A quantum well of width $L$ lies between hard walls, in a uniform field of strength $F$ along the growth axis $z$. The elementary charge $e$ is positive. Electron and hole each move in one parabolic band, with masses $m_e$ and $m_h$ along $z$ and zero in-plane wave vector. Hole energies count downwards from the valence edge, so the lowest transition energy is the gap plus the two confinement energies. The Coulomb attraction between the carriers is left out. To second order in $F$ the transition shifts by
\begin{equation}
\Delta E=-C\,\frac{(m_e+m_h)\,e^2F^2L^4}{\hbar^2},\qquad C=\frac{15-\pi^2}{24\pi^4}.
\label{res}
\end{equation}
The comments below each take up one part of this line.

\section*{1. On the missing linear term}

\textbf{Problem.} The potential of a uniform field may be set to zero at any plane $z_r$. Show that $z_r$ drops out of the transition energy, and that no term linear in $F$ remains.

\textbf{Solution.} The electron has charge $-e$ and the hole $+e$, so their potential energies are
\begin{equation}
U_e=eF(z-z_r),\qquad U_h=-eF(z-z_r).
\end{equation}
Moving $z_r$ by $\delta$ adds $-eF\delta$ to every electron level and $+eF\delta$ to every hole level. The sum of the two energies does not change, at any field strength.

In first order each carrier contributes the mean of its potential energy in the field-free state. The transition therefore shifts by
\begin{equation}
\Delta E^{(1)}=eF\left(\langle z\rangle_e-\langle z\rangle_h\right).
\end{equation}
Both ground-state densities are symmetric about the centre of the same well, so the two means agree and the linear term vanishes. What cancels it is the common centre of the two carriers. A well whose field-free electron and hole densities had different centres would keep a linear term. From here on $z=0$ and $z_r=0$ lie at the centre of the well, and then each carrier's linear term vanishes separately.

\section*{2. On the fourth power of the width}

\textbf{Problem.} Find how the quadratic shift of one carrier of mass $m$ depends on $m$, $F$ and $L$ before doing any integral.

\textbf{Solution.} Put $x=z/L$, so that $-\tfrac12\le x\le\tfrac12$, and measure energy in units of $\hbar^2/(mL^2)$. The electron's equation becomes
\begin{equation}
-\tfrac12\chi''+f x\,\chi=\varepsilon\chi,\qquad \chi(\pm\tfrac12)=0,\qquad f=\frac{m\,eFL^3}{\hbar^2}.
\label{scaled}
\end{equation}
For the hole, $f$ is replaced by $-f$. The reflection $x\to-x$ turns one equation into the other, so $\varepsilon(f)=\varepsilon(-f)$.

The perturbation $x$ is bounded on the interval, and the ground level is simple and isolated. By the Kato--Rellich theorem $\varepsilon$ is then analytic near $f=0$, and its expansion has even powers alone:
\begin{equation}
\varepsilon(f)=\frac{\pi^2}{2}-C f^2+\varepsilon_4 f^4+\dots
\label{series}
\end{equation}
Restoring the energy unit gives the quadratic term
\begin{equation}
-C\,\frac{\hbar^2}{mL^2}\,f^2=-C\,\frac{m\,e^2F^2L^4}{\hbar^2}.
\label{single}
\end{equation}
The mass stands in the numerator although confinement energies carry it in the denominator. A heavier carrier has closer levels, and closer levels are mixed more by the same field. The width enters in the same way: two powers come from the potential drop squared and two from the inverse level spacing.

\section*{3. On the coefficient}

\textbf{Problem.} Compute $C$ in closed form without summing over excited states.

\textbf{Solution.} The field-free ground state is $\chi_0=\sqrt2\cos\pi x$. Write the perturbed state as $\chi_0+f\chi_1+\dots$ with $\chi_1$ orthogonal to $\chi_0$. The terms of first order in $f$ in equation \eqref{scaled} give
\begin{equation}
\chi_1''+\pi^2\chi_1=2x\chi_0 .
\label{first}
\end{equation}
Two derivatives are enough to solve this:
\begin{align}
\left(\tfrac{d^2}{dx^2}+\pi^2\right)x\cos\pi x&=-2\pi\sin\pi x,\\
\left(\tfrac{d^2}{dx^2}+\pi^2\right)x^2\sin\pi x&=2\sin\pi x+4\pi x\cos\pi x .
\end{align}
The factor in front of $x^2\sin\pi x$ must be $\sqrt2/(2\pi)$ to produce the source. The factor in front of $x\cos\pi x$ must then be $\sqrt2/(2\pi^2)$ to remove the leftover sine. A multiple of $\sin\pi x$, which solves the homogeneous equation, makes the state vanish at the walls:
\begin{equation}
\chi_1=\sqrt2\left[\frac{x\cos\pi x}{2\pi^2}+\frac{(x^2-\frac14)\sin\pi x}{2\pi}\right].
\label{chi1}
\end{equation}
The other homogeneous solution, $\cos\pi x$, is excluded by orthogonality. The function $\chi_1$ is odd, so it is orthogonal to $\chi_0$ as required.

The second-order energy is $\langle\chi_0|x|\chi_1\rangle$. Integration by parts gives, over the whole well,
\begin{align}
\int x^2\cos^2\pi x\,dx&=\frac1{24}-\frac1{4\pi^2},\\
\int x\left(x^2-\tfrac14\right)\sin\pi x\cos\pi x\,dx&=-\frac{3}{8\pi^3}.
\end{align}
With the weights $1/\pi^2$ and $1/\pi$ that follow from equation \eqref{chi1},
\begin{equation}
-C=\frac1{24\pi^2}-\frac1{4\pi^4}-\frac3{8\pi^4}=\frac{\pi^2-15}{24\pi^4}.
\end{equation}
Numerically $C=$ 0.002195.

\section*{4. On the sum over excited states}

\textbf{Problem.} Write the same coefficient as a perturbation sum, and find the share of the first excited state.

\textbf{Solution.} Number the states $n=1,2,\dots$ with energies $\varepsilon_n=n^2\pi^2/2$, and measure $\xi=x+\tfrac12$ from the left wall. The states are $\sqrt2\sin n\pi\xi$. A product of sines is a difference of cosines, and for odd $q$
\begin{equation}
\int_0^1\xi\cos q\pi\xi\,d\xi=-\frac{2}{q^2\pi^2},
\end{equation}
while the integral vanishes for even $q\neq0$. The ground state therefore couples to even $n$ alone, with
\begin{equation}
x_{1n}=-\frac2{\pi^2}\left[\frac1{(n-1)^2}-\frac1{(n+1)^2}\right]=-\frac{8n}{\pi^2(n^2-1)^2}.
\label{x1n}
\end{equation}
Dividing the squares by the level differences gives
\begin{equation}
C=\sum_{n\ \mathrm{even}}\frac{x_{1n}^2}{\varepsilon_n-\varepsilon_1}=\frac{2^7}{\pi^6}\sum_{n\ \mathrm{even}}\frac{n^2}{(n^2-1)^5}.
\end{equation}
Comparison with the closed form evaluates the series:
\begin{equation}
\sum_{n\ \mathrm{even}}\frac{n^2}{(n^2-1)^5}=\frac{\pi^2(15-\pi^2)}{2^{10}\cdot3}.
\end{equation}
The term $n=2$ supplies 99.87 percent of $C$. The quadratic shift is thus, up to the small remainder, the repulsion of two levels. Every term has the same sign, because every other level lies above the ground level. This is why the ground level moves down.

\section*{5. On the sum of the masses}

\textbf{Problem.} Explain why the masses add, when the confinement energy of the same transition contains the reduced mass. Then find the distance between the mean positions of the carriers, and account for the factor one half between energy and dipole.

\textbf{Solution.} Without Coulomb attraction the two carriers are independent, and their energies add. The zero-field confinement energy is
\begin{equation}
\frac{\pi^2\hbar^2}{2L^2}\left(\frac1{m_e}+\frac1{m_h}\right)=\frac{\pi^2\hbar^2}{2\mu L^2},\qquad \mu=\frac{m_em_h}{m_e+m_h}.
\end{equation}
The shift of each carrier is given by equation \eqref{single}, which is proportional to its mass and even in its charge. Adding the two shifts gives equation \eqref{res}. Putting $\mu$ in place of $m_e+m_h$ would make the shift too small by the factor
\begin{equation}
\frac{m_e+m_h}{\mu}=\frac{(m_e+m_h)^2}{m_em_h}\ge4 .
\end{equation}

For the positions, use the Hellmann--Feynman theorem. The derivative of an energy with respect to $eF$ is $\langle z\rangle_e$ for the electron and $-\langle z\rangle_h$ for the hole, so
\begin{equation}
\langle z\rangle_e=-\frac{2C\,m_e\,eFL^4}{\hbar^2},\qquad \langle z\rangle_h=+\frac{2C\,m_h\,eFL^4}{\hbar^2}.
\end{equation}
The hole moves along the field and the electron against it. With the separation $d=\langle z\rangle_h-\langle z\rangle_e$,
\begin{equation}
\Delta E=-\tfrac12\,eF\,d .
\label{half}
\end{equation}
The potential energy falls by $eFd$. Half of this is spent on deforming the states, which raises their kinetic energy.

\section*{6. On the strength of the shifted line}

\textbf{Problem.} The carriers move apart, so their envelopes overlap less. Find the change of the squared overlap to second order in $F$.

\textbf{Solution.} Let $N=\langle\chi_1|\chi_1\rangle$. The normalised state is
\begin{equation}
\chi(f)=\left(1-\tfrac12Nf^2\right)\chi_0+f\chi_1+f^2\chi_2+\dots,
\end{equation}
with $\chi_2$ orthogonal to $\chi_0$. Take $f=f_e$ for the electron and $f=-f_h$ for the hole, where both parameters follow from equation \eqref{scaled} with the respective mass. The function $\chi_2$ does not contribute at second order, and
\begin{equation}
\left|\langle\chi(f_e)|\chi(-f_h)\rangle\right|^2=1-N(f_e+f_h)^2+\dots
\label{overlap}
\end{equation}
Squaring equation \eqref{chi1} and integrating gives
\begin{equation}
N=\frac1{120\pi^2}+\frac1{48\pi^4}-\frac7{8\pi^6}.
\end{equation}
If the interband matrix element of the Bloch functions is constant, the strength of the line is proportional to this squared overlap. The loss of strength grows as $(m_e+m_h)^2F^2L^6$, and the shift as $(m_e+m_h)F^2L^4$. At equal shift the wider well therefore loses more strength, by the ratio of the squared widths.

\section*{7. On the words ``low field''}

\textbf{Problem.} Find the leading correction to the quadratic law, and from it the field at which the correction reaches a fraction $\delta$ of the shift.

\textbf{Solution.} The natural measure of mixing is the coupling to the state $n=2$ divided by the level difference:
\begin{equation}
\frac{f|x_{12}|}{\varepsilon_2-\varepsilon_1}=\frac{32}{27\pi^4}\,f .
\label{mix}
\end{equation}
This is smaller than the ratio of the potential drop $eFL$ to the spacing, by the factor $|x_{12}|=16/(9\pi^2)$.

For the correction itself, continue the expansion. Define
\begin{equation}
R=\sum_{n\ge2}\frac{|n\rangle\langle n|}{\varepsilon_1-\varepsilon_n}.
\end{equation}
The successive orders of equation \eqref{scaled} give $\chi_1=Rx\chi_0$, then $\chi_2=Rx\chi_1$, then $\chi_3=R(x\chi_2+C\chi_1)$. Projecting the fourth order on $\chi_0$ yields
\begin{equation}
\varepsilon_4=\langle\chi_0|x|\chi_3\rangle=\langle\chi_1|x|\chi_2\rangle+CN .
\end{equation}
In the basis of the first twelve sine functions this gives $\varepsilon_4=$ 1.78 × 10⁻⁷, which is positive, so the quadratic law overstates the shift in this order. With $\kappa=\varepsilon_4/C=$ 8.10 × 10⁻⁵, one carrier's shift carries the factor $1-\kappa f^2$. Weighting the two carriers by their masses gives the transition
\begin{equation}
\Delta E\left[1-\kappa\,\frac{m_e^3+m_h^3}{m_e+m_h}\left(\frac{eFL^3}{\hbar^2}\right)^2\right].
\label{quartic}
\end{equation}
Here $\Delta E$ is the quadratic shift of equation \eqref{res}. Setting the correction equal to $\delta$ gives
\begin{equation}
F_\delta=\frac{\hbar^2}{eL^3}\sqrt{\frac{\delta\,(m_e+m_h)}{\kappa\,(m_e^3+m_h^3)}} .
\label{Fdelta}
\end{equation}
The admissible field falls as the cube of the width.

\section*{8. On a germanium well}

\textbf{Problem.} Apply the result to the heavy-hole transition of a Ge well of width 10 nm between SiGe barriers, in a field of 50000 V/cm. Model the barriers as hard walls and the well as unstrained. Assume masses along $z$ of 0.04 free-electron masses for the electron and 0.25 for the heavy hole. The direct gap of bulk Ge is 0.8 eV at room temperature (compiled values, Waroquiers 2013).

\textbf{Solution.} First the zero-field line. The confinement energies are 94.0 meV for the electron and 15.0 meV for the heavy hole. Added to the gap they place the transition at 0.909 eV, or a vacuum wavelength of 1364 nm.

Next the shift. Equation \eqref{res} gives
\begin{equation}
\Delta E=-C\,\frac{(m_e+m_h)e^2F^2L^4}{\hbar^2},
\end{equation}
which is $-$2.09 meV. The heavy hole supplies 86.2 percent of it. The line moves to longer wavelength by 3.14 nm. By equation \eqref{half} the mean positions of electron and hole are 0.835 nm apart, and by equation \eqref{overlap} the squared overlap falls by 5.4 percent.

Now the range. The potential drop across the well is 50 meV, more than the 45.1 meV between the two lowest heavy-hole levels. The mixing ratio of equation \eqref{mix} is nevertheless 0.20 for the heavy hole. By equation \eqref{Fdelta} the correction reaches 1 percent of the shift at 3.64 × 10⁴ V/cm.

The table compares three values of the downward shift at three fields: the quadratic law, the law with the factor of equation \eqref{quartic}, and the lowest eigenvalues of equation \eqref{scaled} in the basis of twelve sine functions.

\begin{center}
\begin{tabular}{cccc}
\hline
$F$ (V/cm) & quadratic (meV) & with quartic term (meV) & diagonalised (meV)\\
\hline
20000 & 0.3341 & 0.3331 & 0.3331\\
50000 & 2.088 & 2.049 & 2.051\\
100000 & 8.352 & 7.722 & 7.827\\
\hline
\end{tabular}
\end{center}

In each row the quadratic law overstates the diagonalised shift, by 0.30, 1.8 and 6.7 percent from top to bottom. These shifts belong to the model with hard walls, the assumed masses and no Coulomb attraction.

How do the quadratic law and its quartic correction part from the diagonalised shift as the field grows? The plot compares the three downward shifts for the same well, with the width held at 10 nm and the masses at 0.04 and 0.25 free-electron masses. The curves nearly coincide at low field; towards high field the quadratic law runs above the diagonalised shift, and the law with the quartic term falls below it.

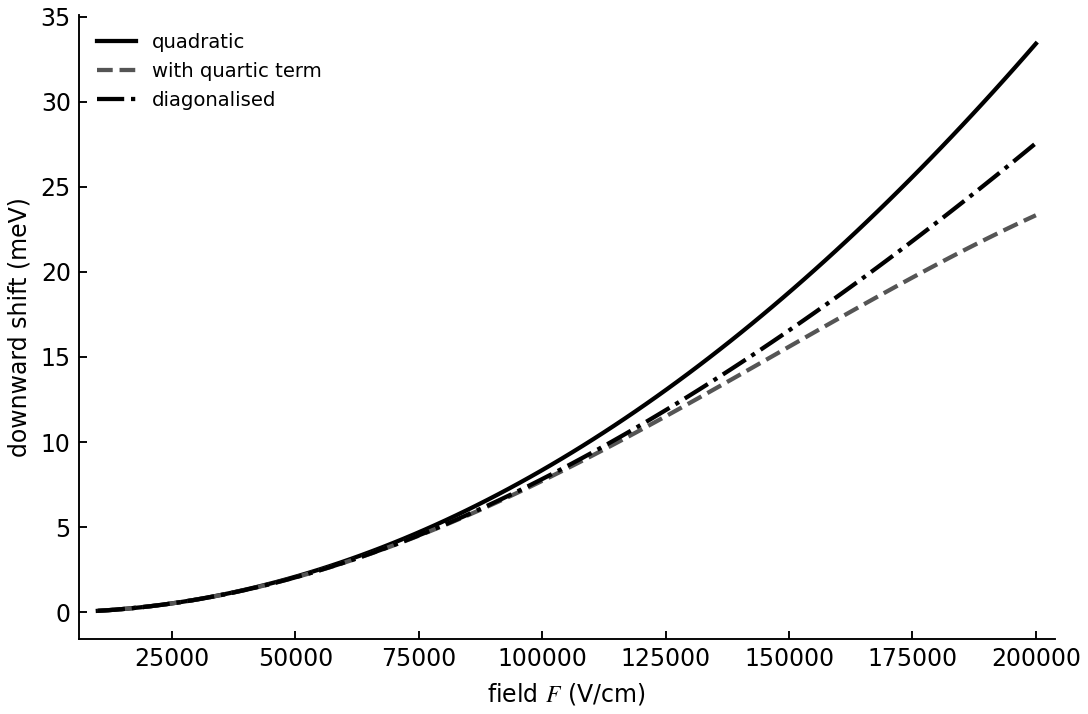

